Charging a junction's output to a final voltage $V$ takes energy $E$ from the external circuit. Dividing by $C(V)V^2$, where $C(V)$ is the differential capacitance at that voltage, leaves a pure number, the energy factor. Three factors are given below without their voltages:

- **A:** 0.55, and it rises if $V$ is doubled.
- **B:** 0.55, and it falls if $V$ is doubled.
- **C:** inside the grey band of panel (b), and still there if $V$ is doubled.

For each, name the effect at work and find the range of $V$. Then decide which effect matters more at 400 V.

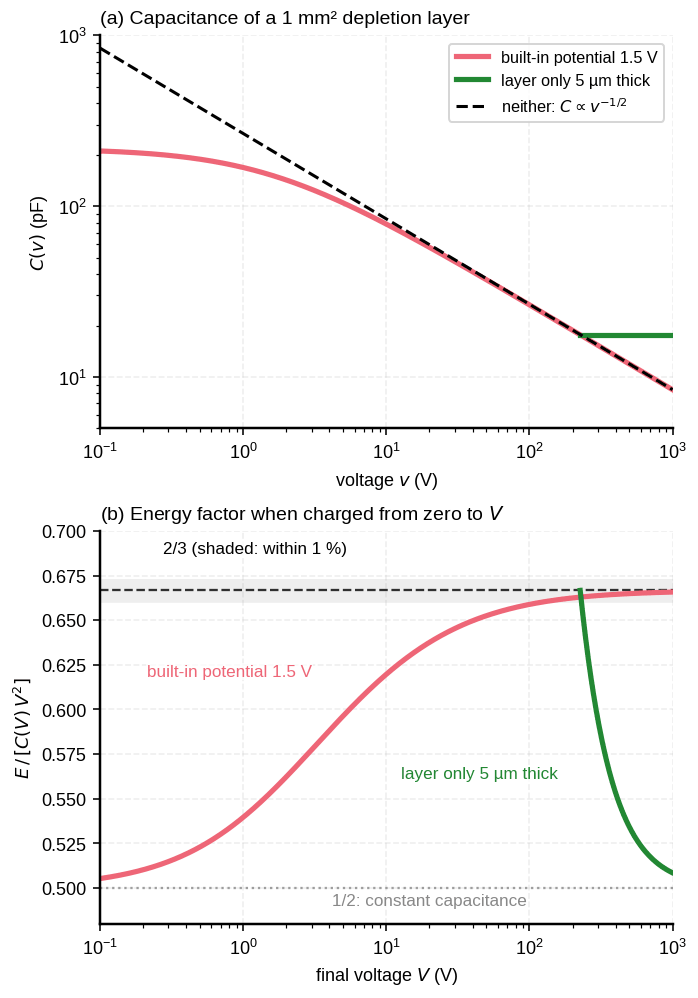

**Line of reasoning**

The curves are calculated for a uniformly doped model layer with silicon-carbide-like values. Each coloured curve includes one effect only.

**A is the built-in potential.** Only the salmon curve climbs through 0.55, and it does so at a voltage comparable with the built-in 1.5 V. In panel (a), the salmon capacitance is nearly flat at the left edge: the layer already has a width at zero applied voltage, and a small added voltage hardly widens it. Nearly constant capacitance means a factor near 1/2.

**B is the limited thickness.** The green curve falls through 0.55 at less than twice the voltage where it begins. There the depletion has filled the 5 µm layer, and the capacitance stops falling. Each step of charging costs $v\,C\,dv$, so the high-voltage, constant-capacitance part soon dominates the energy.

A low factor does not mean little energy, however. At 1000 V, the green capacitance in panel (a) is about twice the dashed one. With factors of 0.51 and 0.67, the thin layer stores about $2.1\times0.51/0.67\approx1.6$ times as much energy as the ideal one.

**C is the built-in potential above somewhat more than 100 V, or neither effect at any voltage.** At the 1 % level, the factor cannot tell these apart. The green curve is excluded: it starts in the band but leaves it almost at once.

**The scale at 400 V.** Read the green curve there: it lies roughly a sixth below 2/3. For the salmon curve, the gap is too small to read well, but it can be bounded. When $V$ is much larger than the built-in potential $\phi$, the relative shortfall is slightly less than $\phi/V=1.5/400\approx0.4\,\%$. Thickness therefore matters over forty times more.

At 10 V the ranking is reversed. The layer is far from full, so its thickness has no effect, while the built-in potential lowers the factor by about 7 %.

The two effects also differ in reach. From 0.55, the salmon curve needs nearly two decades of voltage to enter the band; the green curve drops from 2/3 to 0.55 within a single doubling. For a junction with both properties, 2/3 would be good to about 1 % only in a window from a little above 100 V to just about the voltage at which the layer fills.